Put spin operators in units of $\hbar$ and set $\operatorname{sgn}0=0$. Let $H$ be a Hermitian matrix on a finite-dimensional space,

$$H=Q+xV,\qquad V=\sum_{n=-N}^{N}T_n,\qquad [Q,T_n]=nT_n,\qquad T_n^\dagger=T_{-n},$$

where $x$ is real and $Q$ has integer eigenvalues $q_i$. The operator $T_n$ raises $Q$ by $n$. The goal is a unitarily equivalent operator that commutes with $Q$, constructed order by order in $x$.

## Problem 1. A flow that keeps the band

Let $H(l)$ start from $H(0)=H$ and obey

$$\frac{dH}{dl}=[\eta,H],\qquad \eta_{ij}=\operatorname{sgn}(q_i-q_j)\,H_{ij}(l),$$

in an eigenbasis of $Q$. Show that the flow is unitary and that $H(l)$ never acquires elements with $|q_i-q_j|>N$.

**Predict first.** Two operators that each raise $Q$ could combine into one that raises it by more than $N$. Which property of $\eta$ could prevent this?

### Solution

Since $H$ is Hermitian and the sign is odd under $i\leftrightarrow j$, $\eta^\dagger=-\eta$. The solution of $dU/dl=\eta U$ with $U(0)=1$ is therefore unitary, and $H(l)=UHU^\dagger$ solves the flow equation.

Write $H(l)=Q+\sum_n R_n(l)$ with $[Q,R_n]=nR_n$. Then $\eta=\sum_n\operatorname{sgn}(n)R_n$. The commutator with $Q$ gives $[\operatorname{sgn}(n)R_n,Q]=-|n|R_n$. In the remaining commutators, collect the products in the order $R_aR_b$:

$$\frac{dR_n}{dl}=-|n|R_n+\sum_{a+b=n}\bigl[\operatorname{sgn}(a)-\operatorname{sgn}(b)\bigr]R_aR_b .$$

Suppose that $R_a=0$ for all $|a|>N$. If $n>N$ and $|a|,|b|\le N$, then $a=n-b>0$ and $b=n-a>0$. The two signs are equal and the bracket vanishes. The case $n<-N$ follows in the same way. The components outside the band thus have no source. They start at zero, so by uniqueness of the solution they remain zero.

The answer to the prediction is the difference of signs: it removes every product of two raising parts or two lowering parts.

## Problem 2. From operators to numbers

For a sequence $m=(m_1,\dots,m_k)$ with $|m_i|\le N$, define

$$T(m)=T_{m_1}\cdots T_{m_k},\qquad M(m)=m_1+\cdots+m_k.$$

Use the ansatz

$$H(l)=Q+\sum_{k\ge1}x^k\sum_{m}F(l;m)\,T(m)$$

to turn the flow into equations for the numbers $F(l;m)$.

**Predict first.** The product $T(m)$ can arise from two shorter products. In how many ways can a sequence of length $k$ be cut into two nonempty pieces?

### Solution

$T(m)$ raises $Q$ by $M(m)$, so $\eta$ contains it with coefficient $x^k\operatorname{sgn}(M(m))F(l;m)$. The commutator with $Q$ contributes $-|M(m)|F(l;m)$. The other commutators join two sequences $m'$ and $m''$. A sequence of length $k$ has $k-1$ such cuts $m=(m',m'')$, hence

$$\frac{dF(l;m)}{dl}=-|M(m)|F(l;m)+\sum_{m=(m',m'')}\bigl[\operatorname{sgn}M(m')-\operatorname{sgn}M(m'')\bigr]F(l;m')F(l;m'').$$

The initial values are $F(0;m)=1$ for $k=1$ and $F(0;m)=0$ for $k>1$.

A solution of these equations gives a solution of the operator flow in every order of $x$. The equations contain the integers $m_i$ and no matrix elements of $T_n$. Their solution is therefore the same for every model of the stated form.

## Problem 3. The second order

Find the limit $C(m)=F(\infty;m)$ for $k=1$, and for $k=2$ with $m_1+m_2=0$.

**Predict first.** On a state with the lowest value of $Q$, should a virtual excitation by $n>0$ lower or raise the energy?

### Solution

For $k=1$ there is no cut, and $F(l;n)=e^{-|n|l}$. In the limit $T_0$ survives with coefficient 1.

For $m=(n,-n)$ there is one cut:

$$\frac{dF(l;n,-n)}{dl}=2\operatorname{sgn}(n)\,e^{-2|n|l}.$$

Integration from $0$ to $\infty$ gives $C(n,-n)=\operatorname{sgn}(n)/|n|=1/n$ for $n\ne0$, and $C(0,0)=0$. Pair the terms $n$ and $-n$:

$$H_{\rm eff}^{(2)}=\sum_{n\ne0}\frac{T_nT_{-n}}{n}=\sum_{n=1}^{N}\frac{[T_n,T_{-n}]}{n}.$$

On a state of lowest $Q$ every $T_{-n}$ with $n>0$ gives zero. What remains is $-\sum_{n>0}T_{-n}T_n/n$, whose expectation value is never positive. The virtual excitation cannot raise the energy in this order.

## Problem 4. All orders

Show that $C(m)$ exists in every order, that it is rational, and that it vanishes unless $M(m)=0$.

**Predict first.** A source without exponential decay would make $F$ grow with $l$. Can such a source occur when $M(m)=0$?

### Solution

Set $F(l;m)=e^{-|M(m)|l}P(l;m)$. The claim is that $P$ is a finite sum of terms $r\,l^a e^{-2bl}$ with rational $r$ and nonnegative integers $a,b$. For $k=1$, $P=1$. For longer sequences, with $M'=M(m')$ and $M''=M(m'')$,

$$\frac{dP(l;m)}{dl}=\sum_{m=(m',m'')}\bigl[\operatorname{sgn}M'-\operatorname{sgn}M''\bigr]e^{-(|M'|+|M''|-|M'+M''|)l}P(l;m')P(l;m'').$$

The combination $|M'|+|M''|-|M'+M''|$ is zero or a positive even integer. By induction the right side has the claimed form. Its integral from $0$ to $l$ has this form too, because repeated integration by parts produces rational coefficients.

If $M(m)\ne0$, the factor $e^{-|M(m)|l}$ drives $F$ to zero. If $M(m)=0$, then $M''=-M'$, and the bracket vanishes for $M'=0$. Every surviving source carries $e^{-2|M'|l}$ with $|M'|\ge1$, so its integral converges to a rational number. This settles the prediction: no undamped source occurs.

The coefficients of $\eta$ belong to $M(m)\ne0$ and decay exponentially up to powers of $l$. The transformation $U$ therefore has a limit in every order as well. The result is the perturbative continuous unitary transformation of Knetter and Uhrig:

$$\boxed{H_{\rm eff}=Q+\sum_{k\ge1}x^k\sum_{m_1+\cdots+m_k=0}C(m)\,T_{m_1}\cdots T_{m_k},\qquad [Q,H_{\rm eff}]=0.}$$

It is an identity between formal power series in $x$.

## Problem 5. The third order for $N=1$

Calculate the third-order term when only $T_{-1},T_0,T_1$ occur.

**Predict first.** The sequence $(-1,0,1)$ has two cuts. Do their contributions add or cancel?

### Solution

First solve the sequences of length 2 with $M=\pm1$. For $(0,1)$,

$$\frac{dF}{dl}=-F-e^{-l}\quad\Rightarrow\quad F(l;0,1)=-l\,e^{-l}.$$

In the same way,

$$F(l;-1,0)=-l\,e^{-l},\qquad F(l;1,0)=F(l;0,-1)=l\,e^{-l}.$$

For $(-1,0,1)$ both cuts have the bracket $-2$, and each multiplies $-l\,e^{-2l}$. They add:

$$C(-1,0,1)=\int_0^\infty4l\,e^{-2l}\,dl=1.$$

The sequence $(1,0,-1)$ gives the same value. For $(0,1,-1)$ the cut after the first entry has two zero sums and drops out. The other cut gives

$$C(0,1,-1)=-\int_0^\infty2l\,e^{-2l}\,dl=-\frac12 .$$

The sequences $(1,-1,0)$, $(0,-1,1)$ and $(-1,1,0)$ also have one active cut and the value $-1/2$. For $(0,0,0)$ every bracket is zero. Together,

$$H_{\rm eff}^{(3)}=\frac12\Bigl(\bigl[[T_1,T_0],T_{-1}\bigr]+\bigl[[T_{-1},T_0],T_1\bigr]\Bigr).$$

Expanding the double commutators returns the six products with coefficients $1,1,-\tfrac12,-\tfrac12,-\tfrac12,-\tfrac12$.

## Problem 6. The Shastry–Sutherland lattice

As an assumed model of $\mathrm{SrCu_2(BO_3)_2}$, take spins $1/2$ on the sites of a square lattice with integer coordinates. A Heisenberg coupling $J>0$ acts on the dimers

$$(2i,2j)\text{–}(2i+1,2j+1),\qquad (2i+1,2j)\text{–}(2i+2,2j-1),$$

and a coupling $J'=xJ$ acts on all nearest-neighbour bonds. The lattice is finite and periodic, and large enough that the four neighbouring dimers of each dimer are distinct. Write $H/J$ in the form required above.

**Predict first.** Two neighbouring dimers in their singlet states could both be excited by one coupling, which would require $T_2$. Does this happen here?

### Solution

Every site belongs to one dimer. For a dimer, $\mathbf S_1\cdot\mathbf S_2$ equals $-3/4$ in the singlet and $1/4$ in the triplet. With $Q$ the number of triplets and $N_d$ the number of dimers,

$$\frac HJ=-\frac34N_d+Q+xV.$$

Consider the dimer $(0,0)$–$(1,1)$. Site $(1,0)$ of one neighbouring dimer touches both of its spins, and so does site $(0,1)$ of another. In the other two neighbouring dimers the roles are reversed: both of their spins touch one spin of the dimer considered. The second orientation has the same pattern. Hence

$$V=\sum_{\alpha\leftarrow\beta}\mathbf S_{a}\cdot\mathbf L_\beta ,$$

where $\mathbf S_a$ is one spin of $\alpha$ and $\mathbf L_\beta$ is the total spin of $\beta$. Each dimer plays the role of $\beta$ in two terms and that of $\alpha$ in two terms.

The operator $\mathbf L_\beta$ annihilates a singlet and keeps a triplet a triplet. The operator $\mathbf S_a$ is half the total spin of $\alpha$ plus or minus half the difference of its two spins. The half-sum acts within the triplet. The half-difference is odd under exchange of the spins and connects singlet with triplet. One term of $V$ therefore changes $Q$ by $-1$, $0$ or $1$, and

$$V=T_{-1}+T_0+T_1 .$$

There is no $T_2$, so $N=1$. Moreover $V$ annihilates the product of all singlets. This state is an eigenstate of $H$ for every $x$, with energy $-\tfrac34JN_d$.

## Problem 7. The energy of one triplet

Let $|\beta\rangle$ have a triplet on dimer $\beta$ and singlets elsewhere. Find its energy above the singlet product through third order in $x$.

**Predict first.** A triplet can hop if a virtual process leaves it on another dimer. Which of the two triplets can be removed after $T_1$ has acted?

### Solution

Both $T_0$ and $T_{-1}$ need two triplets on coupled dimers, so

$$T_0|\beta\rangle=T_{-1}|\beta\rangle=0.$$

The first order vanishes. The second order reduces to $-T_{-1}T_1$, and of the six third-order products $T_{-1}T_0T_1$ survives with coefficient 1.

The operator $T_1$ excites one of the two dimers $\alpha$ to which $\beta$ supplies its total spin. For one such $\alpha$, the singlet expectation value $\langle S_a^iS_a^j\rangle=\delta_{ij}/4$ and $\mathbf L_\beta^2=2$ give

$$\langle T_{-1}T_1\rangle_\alpha=\frac14\cdot2=\frac12 .$$

The excited pair has total spin 1. Within two triplets the coupling is $\tfrac12\mathbf L_\alpha\cdot\mathbf L_\beta$, and

$$\frac12\,\mathbf L_\alpha\cdot\mathbf L_\beta=\frac12\cdot\frac{2-2-2}{2}=-\frac12,
\qquad
\langle T_{-1}T_0T_1\rangle_\alpha=-\frac12\cdot\frac12=-\frac14 .$$

Afterwards $T_{-1}$ can remove $\alpha$ but not $\beta$, because $\mathbf L_\beta$ keeps $\beta$ a triplet. The triplet returns to its starting dimer with its spin state unchanged. Summing over the two dimers $\alpha$ gives

$$\boxed{\frac{\varepsilon}{J}=1-x^2-\frac{x^3}{2}+O(x^4).}$$

Through third order the one-triplet block is a multiple of the identity, so $\varepsilon$ does not depend on the wave vector.

## Problem 8. A variational check and numbers

Test the coefficients with the trial space spanned by $|\beta\rangle$ and $|\varphi\rangle=T_1|\beta\rangle$. Then evaluate both results for an assumed coupling $J=$ 7 meV and the assumed ratios $x=$ 0.2, 0.4 and 0.6.

**Predict first.** Up to which power of $x$ should the two energies agree?

### Solution

From Problem 7, summed over both dimers $\alpha$,

$$\langle\varphi|\varphi\rangle=1,\qquad \langle\varphi|V|\beta\rangle=1,\qquad \langle\varphi|V|\varphi\rangle=-\frac12 .$$

Relative to the singlet product, $H/J$ in this space is

$$\begin{pmatrix}1&x\\x&2-x/2\end{pmatrix},$$

with the lower eigenvalue

$$w(x)=\frac12\left[3-\frac x2-\sqrt{\left(1-\frac x2\right)^2+4x^2}\,\right].$$

Since $V$ is invariant under spin rotations, both trial states have total spin 1. By the variational theorem $Jw$ is an upper bound on the lowest level of total spin 1, measured from the singlet product. Its expansion is

$$w(x)=1-x^2-\frac{x^3}{2}+\frac{3x^4}{4}+O(x^5).$$

The terms through $x^3$ agree with the effective Hamiltonian, although the variational calculation does not use the coefficients $C(m)$.

| $x$ | Third-order $\varepsilon$ (meV) | Upper bound $Jw$ (meV) |
|---|---|---|
| 0.2 | 6.692 | 6.703 |
| 0.4 | 5.656 | 5.840 |
| 0.6 | 3.724 | 4.588 |

At all three ratios the third-order energy lies below the upper bound. The numbers belong to the model with the assumed couplings.

How quickly do the third-order energy and the variational bound separate as the coupling ratio grows? Both are plotted against $x$ for fixed $J=$ 7 meV. The curves nearly coincide at small $x$, where their difference starts only at order $x^4$, and then separate until the third-order energy lies 0.86 meV below the bound at $x=$ 0.6.

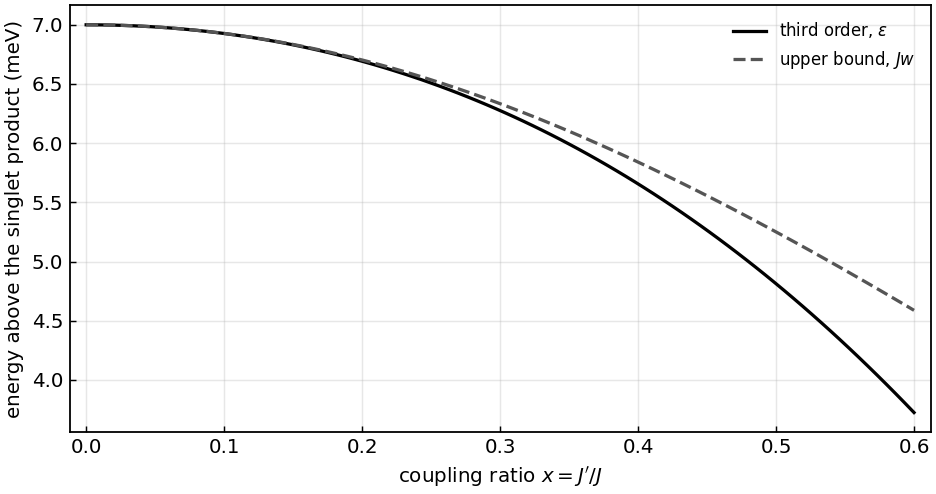

